# A convection loop that ignores its heating: a wrong integration by parts and its repair

**My first attempt below is wrong.** It gives the stationary measure a smooth density along the stable directions and concludes that the circulation does not respond to the Rayleigh number.

## Model and starting point

I take the dimensionless Lorenz model of a water loop heated from below,

$$\dot x=\sigma(y-x),\qquad \dot y=rx-y-xz,\qquad \dot z=xy-z .$$

Here $x$ is the circulation speed, $y$ the horizontal temperature difference, $z$ the reduction of the vertical temperature difference, and $r$ the Rayleigh number divided by its value at the onset of convection. The ratio $\sigma$ of frictional to thermal relaxation rate has the assumed value 10, so all numbers are the model's. I work at $r$ = 10 and write $u=(x,y,z)$.

Steady circulation is the fixed point $u_0=(x_0,x_0,r-1)$ with $x_0=\sqrt{r-1}$. Its Jacobian is

$$J=\begin{pmatrix}-\sigma&\sigma&0\\ 1&-1&-x_0\\ x_0&x_0&-1\end{pmatrix},$$

with characteristic polynomial $\mu^3+(\sigma+2)\mu^2+(\sigma+r)\mu+2\sigma(r-1)$. For $\sigma>2$, the Routh–Hurwitz criterion makes $u_0$ attracting when

$$1<r<r_H=\frac{\sigma(\sigma+4)}{\sigma-2}.$$

Here $r_H$ = 17.5, so my working point lies in this range.

For the general theory, let $f$ be a smooth diffeomorphism with a mixing, uniformly hyperbolic attractor. Brackets denote averages over its Sinai–Ruelle–Bowen (SRB) measure $\rho$, which gives the time averages of almost every orbit in the basin. I perturb the map to $f(u)+\varepsilon X(f(u))$, with $X$ and the observable $A$ smooth.

A kick $\varepsilon X$ received $n$ steps before the observation changes $A$ by $\varepsilon X\cdot\nabla(A\circ f^n)$ to first order. I average and add the kicks. Under these premises Ruelle's theorem guarantees that the derivative exists and equals the sum:

$$\chi_A\equiv\frac{d\langle A\rangle}{d\varepsilon}\bigg|_{0}=\sum_{n\ge0}\int\rho(du)\,X(u)\cdot\nabla(A\circ f^n)(u).\tag{1}$$

For the loop, $f$ is the flow over a time $\tau$ and $\varepsilon$ is the change of $r$. The attractor $u_0$ meets the premises: it is hyperbolic with no unstable direction, and trivially mixing.

## The attempt (wrong)

I write $\rho(du)=p(u)\,du$ with $p$ smooth and integrate (1) by parts in all directions:

$$\chi_A\overset{\text{wrong}}{=}\sum_{n\ge0}\langle B\;A\circ f^n\rangle,\qquad B=-\frac{\nabla\cdot(pX)}{p}.\tag{W}$$

This makes the whole response a correlation function of the unperturbed motion. I treat $B$ as an ordinary observable of finite mean square. Its mean vanishes, being the integral of a divergence, so I may subtract $\langle A\rangle$ from $A$. The Cauchy–Schwarz inequality and the invariance of $\rho$ then give

$$|\langle B\;A\circ f^n\rangle|\le\sqrt{\langle B^2\rangle\,\operatorname{Var}A}.\tag{2}$$

In steady circulation $\operatorname{Var}x=0$, so every term vanishes. My wrong answer is $\chi_x=0$: stronger heating leaves the speed unchanged.

## The symptom

Differentiating $x_0=\sqrt{r-1}$ directly gives $\chi_x=1/(2x_0)$, which is positive. The speed responds although it does not fluctuate.

A second check locates the trouble. The Lorenz vector field has constant divergence $-(\sigma+2)$. The support $K$ of an invariant measure, if bounded, obeys $f(K)=K$, so

$$\operatorname{vol}K=e^{-(\sigma+2)\tau}\operatorname{vol}K .$$

Hence $\operatorname{vol}K=0$. The density $p$ exists for no bounded stationary state of this model, steady or chaotic, at any $r$.

## The faulty line

The fault is $\rho(du)=p(u)\,du$, which led to (W). To see what it hides, I give $\rho$ an artificial Gaussian width $\ell$ in a stable coordinate $w$ and push along $w$ with a constant $X_w$. Then

$$B=\frac{X_w w}{\ell^2},\qquad \langle B^2\rangle=\frac{X_w^2}{\ell^2},\qquad \operatorname{Var}w=\ell^2,\qquad \langle Bw\rangle=X_w .$$

As $\ell\to0$ the variance vanishes and $\langle B^2\rangle$ diverges, while the response term $\langle Bw\rangle$ stays fixed. In (2) I set the variance to zero and kept the other factor finite. In this limit $\rho$ is concentrated at $w=0$. The push along $w$ moves it off that support, which no reweighting of $\rho$ by a function $B$ can do.

## The mended derivation

I return to (1) and split $X=X^s+X^u$ along the stable and unstable subspaces at each point of the attractor.

**Unstable part.** An SRB measure has smooth conditional densities $p_u$ on the local unstable manifolds. I can therefore integrate by parts along these manifolds, using a partition of unity so that no boundary terms remain. This produces the divergence

$$\operatorname{div}_uX^u=\frac{\nabla_u\cdot(p_uX^u)}{p_u},$$

where $\nabla_u$ acts within the manifold. The splitting is Hölder continuous, so I read the derivative in the sense of distributions. By Ruelle's theorem the result is a Hölder function of zero mean. Its correlations with $A$ decay exponentially on a mixing hyperbolic attractor, and their sum converges.

**Stable part.** I leave the derivative on the observable and apply the chain rule:

$$X^s\cdot\nabla(A\circ f^n)=(\nabla A)\circ f^n\cdot Df^nX^s .$$

Uniform hyperbolicity gives $|Df^nX^s|\le C\kappa^n|X^s|$ with constants $C$ and $\kappa<1$. This series converges geometrically, with no density required.

Together,

$$\boxed{\;\chi_A=\underbrace{\sum_{n\ge0}\big\langle(\nabla A)\circ f^n\cdot Df^nX^s\big\rangle}_{\chi^s}\;\underbrace{-\sum_{n\ge0}\big\langle(\operatorname{div}_uX^u)\;A\circ f^n\big\rangle}_{\chi^u}\;}\tag{3}$$

**A chaotic check.** To see whether spontaneous fluctuations could still determine $\chi^s$, I take two angles $\theta=(\theta_1,\theta_2)$ modulo $2\pi$ and a real coordinate $w$:

$$f(\theta,w)=(M\theta,\lambda w),\qquad M=\begin{pmatrix}2&1\\1&1\end{pmatrix},\qquad 0<\lambda<1 .$$

The SRB measure is uniform in $\theta$ and concentrated at $w=0$. The unstable direction is $e_u=(1,(\sqrt5-1)/2)$. I choose $X^u=e_u\sin\theta_1$, a unit push along $w$ for $X^s$, and $A=\cos\theta_1+w$.

Then $\operatorname{div}_uX^u=\cos\theta_1$. For $n\ge1$ the average over $\theta_2$ removes its correlation with $A\circ f^n$, leaving

$$\chi^u=-\langle\cos^2\theta_1\rangle=-\frac12,\qquad \chi^s=\sum_{n\ge0}\lambda^n=\frac1{1-\lambda}.$$

The motion on the attractor, and with it every correlation function, is independent of $\lambda$, whereas $\chi^s$ depends on $\lambda$. The spontaneous fluctuations therefore do not determine the stable part.

## Size of the error in the loop

A change of $r$ adds $\varepsilon(0,x,0)$ to the vector field, which at $u_0$ is $\varepsilon Y$ with $Y=(0,x_0,0)$. Over one step the kick is $X=\int_0^\tau e^{Jt}Y\,dt$. All directions are stable, so $\chi^u=0$ and $Df^n=e^{Jn\tau}$. The steps in (3) join into one integral, independent of $\tau$:

$$\frac{d\langle u\rangle}{dr}=\int_0^\infty e^{Jt}Y\,dt=-J^{-1}Y=\Big(\frac1{2x_0},\,\frac1{2x_0},\,1\Big).$$

This agrees with differentiating $u_0$. For the convective heat transport $xy$, the product rule gives a response of 1.

I raise $r$ by $\Delta r$ = 0.5, which keeps it below $r_H$, and compare with the difference between the two steady states:

| $A$ | $\chi_A$ from (W) | $\chi_A$ from (3) | $\chi_A\Delta r$ from (3) | Change of steady state |
|---|---|---|---|---|
| $x$ | 0 | 0.167 | 0.0833 | 0.0822 |
| $z$ | 0 | 1 | 0.500 | 0.500 |
| $xy$ | 0 | 1 | 0.500 | 0.500 |

From its initial value 3, the speed rises by 2.74 %, and the heat transport rises by 5.56 %. Formula (3) overestimates the finite change of speed by 1.37 % of that change, because $\sqrt{r-1}$ is concave. The wrong attempt misses both changes entirely: on the steady branch $1<r<r_H$, its error is the stable part $\chi^s$, which is the whole response.

The comparison of the two predictions with the steady state is drawn here for the speed $x$ over the steady branch, which ends at $r_H$ = 17.5 for $\sigma$ = 10. Formula (3) gives the tangent to $\sqrt{r-1}$ at the working point $r$ = 10, with slope $\chi_x$ = 0.167, and this line lies above the concave curve on both sides. The wrong attempt (W) gives the horizontal line at $x$ = 3, which only crosses the curve there.

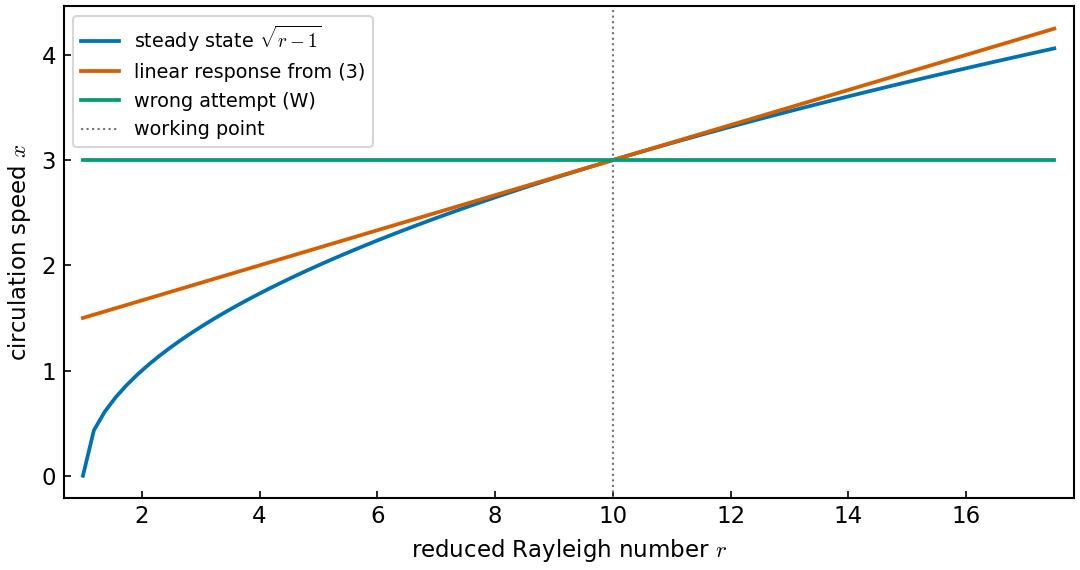

